# Repopulation mobility and its ceiling in a six-valley semiconductor film

## Result

A (001) film has six equivalent conduction valleys on the $\langle100\rangle$ axes, with longitudinal mass $m_l$ and transverse mass $m_t<m_l$. Biaxial tension lowers the two valleys along the film normal ($\Delta_2$) by an energy $D$ relative to the four in-plane valleys ($\Delta_4$). With Boltzmann statistics and the same relaxation time in all valleys, the in-plane electron mobility is

$$\mu_\parallel=q\bar\tau\left[\frac{1-f}{m_t}+\frac f2\left(\frac1{m_t}+\frac1{m_l}\right)\right],\qquad f=\frac{2}{2+e^{D/k_BT}},$$

where $f$ is the fraction of electrons in $\Delta_4$. The gain over the unstrained film is

$$G=\frac{\mu_\parallel(D)}{\mu_\parallel(0)}=1+\frac{m_l-m_t}{2m_l+m_t}\;\frac{e^{D/k_BT}-1}{e^{D/k_BT}+2}.$$

It rises monotonically with $D$ towards the ceiling

$$G_\infty=\frac{3m_l}{2m_l+m_t}<\frac32 ,$$

which no finite $D$ reaches. The ceiling depends on the mass ratio alone. The share of the ceiling gain that a given splitting delivers depends on $D/k_BT$ alone.

## Premises and conventions

The film normal is $z$, and $x$, $y$ are the in-plane cube axes. The elementary charge $q$ is positive, so an electron carries $-q$. Mobility is the positive ratio of conductivity to $nq$, with $n$ the electron density. Tensile strain is positive, and $D=E_{\Delta4}-E_{\Delta2}$ is the difference of the valley minima.

1. **Bands.** Each valley is a parabolic ellipsoid with three-dimensional states and twofold spin degeneracy. Strain moves the minima and leaves the masses unchanged. Confinement is left out.
2. **Statistics.** All valleys share one chemical potential $\zeta$ and one temperature $T$, and the occupation is $f_0=e^{(\zeta-E)/k_BT}$.
3. **Scattering.** The collision term is $-(\delta f)/\tau(\varepsilon)$, where $\varepsilon$ is the kinetic energy above the valley's own minimum. The function $\tau(\varepsilon)$ is the same in all six valleys and does not change with strain.
4. **Transport.** The field is uniform and steady, and the response is taken to first order in it.
5. **Strain.** Elasticity is linear, the top surface is free of stress, and the valley minima shift linearly with strain.

Premises 1 to 4 give the mobility as a function of $D$. Premise 5 is used to convert strain into $D$.

## Proof

### Step 1: conductivity of one valley

In the steady state the Boltzmann equation for a field $\mathbf F$ reads

$$-\frac{q}{\hbar}\mathbf F\cdot\nabla_{\mathbf k}f_0=-\frac{\delta f}{\tau}.$$

Since $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial E$, the change in occupation is $\delta f=q\tau\,(\mathbf F\cdot\mathbf v)\,\partial f_0/\partial E$. It is odd in $\mathbf k$ measured from the valley minimum, so the valley populations keep their equilibrium values to first order in the field.

The current density is $-q$ times the sum of $\mathbf v\,\delta f$ over states. With $-\partial f_0/\partial E=f_0/k_BT$, the conductivity along a principal axis $i$ of valley $v$ is

$$\sigma_{ii}^{(v)}=\frac{q^2}{k_BT}\,\frac{2}{(2\pi)^3}\int v_i^2\,\tau(\varepsilon)\,f_0\,d^3k .$$

Now scale the wave vector by $k_j=\sqrt{m_j}\,w_j/\hbar$. Then $\varepsilon=w^2/2$ and $v_i=w_i/\sqrt{m_i}$, and the occupation depends on the length of $\mathbf w$ alone. The angular average replaces $w_i^2$ by $w^2/3=2\varepsilon/3$. The Jacobian is the same constant in the conductivity and in the valley density $n_v$, so it cancels from their ratio:

$$\sigma_{ii}^{(v)}=\frac{n_vq^2\bar\tau}{m_i},\qquad
\bar\tau=\frac{2}{3k_BT}\,
\frac{\int_0^\infty \varepsilon^{3/2}\,\tau(\varepsilon)\,e^{-\varepsilon/k_BT}\,d\varepsilon}
{\int_0^\infty \varepsilon^{1/2}\,e^{-\varepsilon/k_BT}\,d\varepsilon}.$$

The mean time $\bar\tau$ contains neither the masses nor the energy of the minimum. It is therefore the same for all valleys and for all strains. For a power law $\tau=\tau_0(\varepsilon/k_BT)^p$ with $p>-5/2$, the integrals give

$$\bar\tau=\tau_0\,\frac{\Gamma(p+5/2)}{\Gamma(5/2)},$$

which reduces to $\bar\tau=\tau_0$ for a constant relaxation time.

### Step 2: valley populations

The same scaling gives the density in a valley with minimum $E_v$:

$$n_v=N_v\,e^{(\zeta-E_v)/k_BT},\qquad
N_v=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad m_d=(m_lm_t^2)^{1/3}.$$

All six valleys have the same $m_d$, hence the same $N_v$. Relative to a $\Delta_2$ valley, each $\Delta_4$ valley carries the weight $e^{-D/k_BT}$. With $u=D/k_BT$, the fraction of electrons in the four in-plane valleys is

$$f=\frac{4e^{-u}}{2+4e^{-u}}=\frac{2}{2+e^u}.$$

Without strain $u=0$ and $f=2/3$, as four equal valleys out of six require.

### Step 3: sum over valleys

For a current along $x$, the valleys contribute as follows.

| Valleys | Number | Fraction of electrons | Mass along $x$ |
|---|---|---|---|
| along $z$ ($\Delta_2$) | 2 | $1-f$ | $m_t$ |
| along $y$ (half of $\Delta_4$) | 2 | $f/2$ | $m_t$ |
| along $x$ (half of $\Delta_4$) | 2 | $f/2$ | $m_l$ |

Adding the conductivities of Step 1 and dividing by $nq$ gives

$$\mu_\parallel=q\bar\tau\left[\frac{1-f}{m_t}+\frac f2\left(\frac1{m_t}+\frac1{m_l}\right)\right].$$

Exchanging $x$ and $y$ exchanges the last two rows and leaves the sum unchanged. Each valley's conductivity tensor is diagonal in the cube axes, so the total tensor is diagonal with equal $xx$ and $yy$ elements. The mobility is thus the same for every in-plane direction.

### Step 4: gain and ceiling

Let $r=m_t/m_l$, with $0<r<1$. Collecting the terms in $f$ gives

$$\mu_\parallel=\frac{q\bar\tau}{m_t}\left[1-\frac{(1-r)f}{2}\right],\qquad
\mu_\parallel(0)=\frac{q\bar\tau}{m_t}\,\frac{2+r}{3}.$$

With $f/2=1/(2+e^u)$, the ratio of the two is

$$G=\frac{3}{2+r}\left[1-\frac{1-r}{2+e^u}\right]=\frac{3(1+r+e^u)}{(2+r)(2+e^u)}.$$

Subtracting 1 leaves the numerator

$$3(1+r+e^u)-(2+r)(2+e^u)=(1-r)(e^u-1),$$

and therefore

$$G-1=\frac{1-r}{2+r}\,s(u),\qquad s(u)=\frac{e^u-1}{e^u+2}.$$

Multiplying numerator and denominator of the first factor by $m_l$ gives the form stated at the start.

The derivative

$$\frac{ds}{du}=\frac{3e^u}{(e^u+2)^2}$$

is positive, so $G$ rises with $D$. As $u\to\infty$, $s\to1$ from below, and

$$G_\infty=1+\frac{1-r}{2+r}=\frac{3}{2+r}=\frac{3m_l}{2m_l+m_t}.$$

Because $r>0$, this ceiling lies below $3/2$. In the limit all electrons sit in valleys that present $m_t$ in the plane. There is then no further population to transfer, and $\mu_\parallel$ equals $q\bar\tau/m_t$. $\blacksquare$

## Consequences

**Splitting for a chosen share.** The quantity $s=(G-1)/(G_\infty-1)$ is the share of the ceiling gain already obtained. Solving its definition for the splitting gives

$$D=k_BT\,\ln\frac{1+2s}{1-s}.$$

The masses have dropped out. At a fixed share, the required splitting is proportional to temperature.

**Steepest rise.** Setting the second derivative of $s$ to zero gives $e^u=2$. There $f=1/2$, so $\Delta_2$ and $\Delta_4$ hold equal numbers of electrons. The slope $ds/du$ is then $3/8$, compared with $1/3$ at zero strain.

**Cost along the normal.** For a current along $z$, the $\Delta_2$ valleys present $m_l$ and the $\Delta_4$ valleys present $m_t$:

$$\mu_z=q\bar\tau\left[\frac{1-f}{m_l}+\frac{f}{m_t}\right].$$

The sum over the three axes does not depend on $f$:

$$2\mu_\parallel+\mu_z=q\bar\tau\left(\frac2{m_t}+\frac1{m_l}\right).$$

Without strain the two mobilities are equal, so dividing by the unstrained value gives

$$G_z=\frac{\mu_z(D)}{\mu_z(0)}=3-2G.$$

Each increment of in-plane gain costs twice that increment along the normal.

**Special values.** The formulas give the following table, whose last row is the limit of large compressive splitting.

| Splitting | $f$ | $s$ | $G$ | $G_z$ |
|---|---|---|---|---|
| $D=0$ | $2/3$ | 0 | 1 | 1 |
| $D=k_BT\ln2$ | $1/2$ | $1/4$ | $\dfrac{3(3+r)}{4(2+r)}$ | $\dfrac{3(1+r)}{2(2+r)}$ |
| $D\to+\infty$ | 0 | 1 | $\dfrac{3}{2+r}$ | $\dfrac{3r}{2+r}$ |
| $D\to-\infty$ | 1 | $-1/2$ | $\dfrac{3(1+r)}{2(2+r)}$ | $\dfrac{3}{2+r}$ |

## From film strain to valley splitting

Let $\epsilon_\parallel$ be the in-plane strain along both $x$ and $y$, without shear. The free surface requires

$$0=\sigma_{zz}=C_{11}\epsilon_{zz}+2C_{12}\epsilon_\parallel
\quad\Rightarrow\quad
\epsilon_{zz}=-\frac{2C_{12}}{C_{11}}\epsilon_\parallel .$$

The in-plane stress follows from Hooke's law by inserting this $\epsilon_{zz}$:

$$\sigma_\parallel=(C_{11}+C_{12})\epsilon_\parallel+C_{12}\epsilon_{zz}
=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\epsilon_\parallel .$$

For a valley on cube axis $i$, the linear shift allowed by the valley's symmetry is

$$\delta E_i=\Xi_d(\epsilon_{xx}+\epsilon_{yy}+\epsilon_{zz})+\Xi_u\epsilon_{ii}.$$

The dilation term is common to all valleys and cancels from their difference. This leaves

$$D=\Xi_u(\epsilon_\parallel-\epsilon_{zz})=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\epsilon_\parallel .$$

For positive $\Xi_u$, $C_{11}$ and $C_{12}$, tension gives $D>0$ and lowers $\Delta_2$ relative to $\Delta_4$.

## Condition for Boltzmann statistics

Let $z=e^{(\zeta-E_{\Delta2})/k_BT}$ be the fugacity of the lower valleys. At kinetic energy $\varepsilon$, write $y=ze^{-\varepsilon/k_BT}\le z$. The Fermi occupation is $y/(1+y)$, and $-k_BT$ times its energy derivative is $y/(1+y)^2$. Both are replaced by $y$ in Boltzmann statistics. For $y\ge0$,

$$1-y\le\frac1{1+y}\le1,\qquad 1-2y\le\frac1{(1+y)^2}\le1 .$$

The weights in the density and conductivity integrals are positive. Boltzmann statistics therefore overestimates each of these integrals, by at most the fraction $2z$ of its Boltzmann value. For $D\ge0$ the upper valleys have the smaller fugacity $ze^{-u}$, so the same bound covers them. At the chemical potential for which the Boltzmann density is $n$,

$$z=\frac{n}{N_v\,(2+4e^{-u})}.$$

## Numerical illustration: a diamond film in tension

A (001) diamond film at 300 K carries an in-plane tensile strain of 0.5 %. The elastic constants are compiled values (Ioffe Institute): $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa. The electrons are described by the six-valley model above with assumed parameters: $m_l=$ 1.5 $m_e$, $m_t=$ 0.3 $m_e$, $\Xi_u=$ 8 eV and an electron density of 10¹⁵ cm⁻³. The mobility ratios below are thus results of the model.

**Strain and splitting.** The film contracts along its normal by $\epsilon_{zz}=$ −0.115 %, and the in-plane stress is 5.87 GPa. The valley splitting is $D=$ 49.2 meV. With $k_BT=$ 25.9 meV, this gives $u=$ 1.90.

**Statistics.** The fugacity is $z=$ 4.2 × 10⁻⁵, so the bound $2z$ on the relative error of each integral is 8.4 × 10⁻⁵. In the unstrained film at the same Boltzmann density, the factor $2+4e^{-u}$ rises to 6, and the fugacity is smaller still.

**Mobility.** The mass ratio $r=$ 0.200 and the splitting give these values.

| Quantity | Value |
|---|---|
| fraction in $\Delta_4$, $f$ | 0.230 |
| share of the ceiling gain, $s$ | 0.655 |
| in-plane mobility ratio, $G$ | 1.238 |
| ceiling, $G_\infty$ | 1.364 |
| mobility ratio along the normal, $G_z$ | 0.523 |

**Strain for a larger share.** To obtain the share $s=$ 0.9 of the ceiling gain, the model needs $D=$ 86.1 meV, which corresponds to an in-plane strain of 0.876 %. The in-plane mobility ratio is then 1.327.

The in-plane mobility ratio climbs towards the same ceiling at all three temperatures, but a warmer film needs more strain to come equally close to it. The curves show $G$ against the in-plane tensile strain at 150, 300 and 450 K, each relative to the unstrained film at the same temperature, with the masses, $\Xi_u$ and the elastic constants held at the values above.

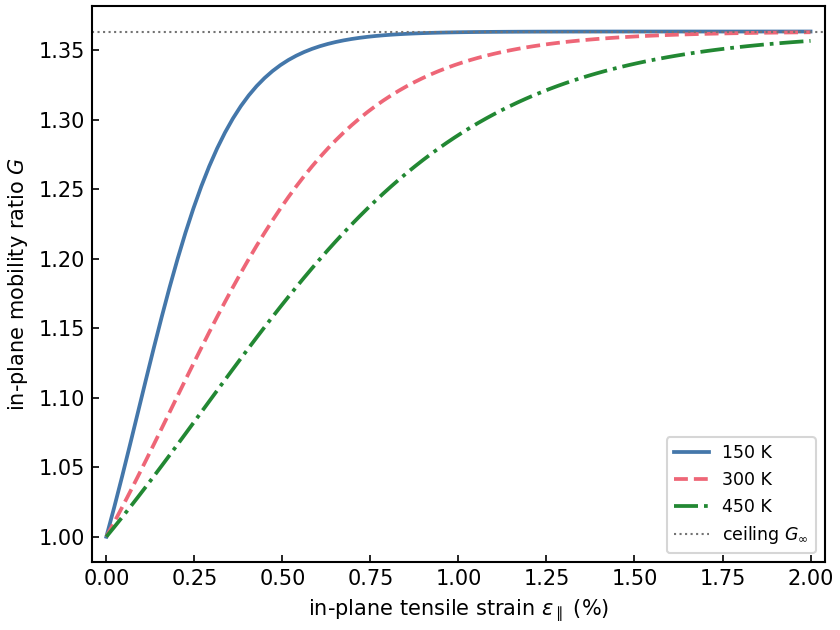

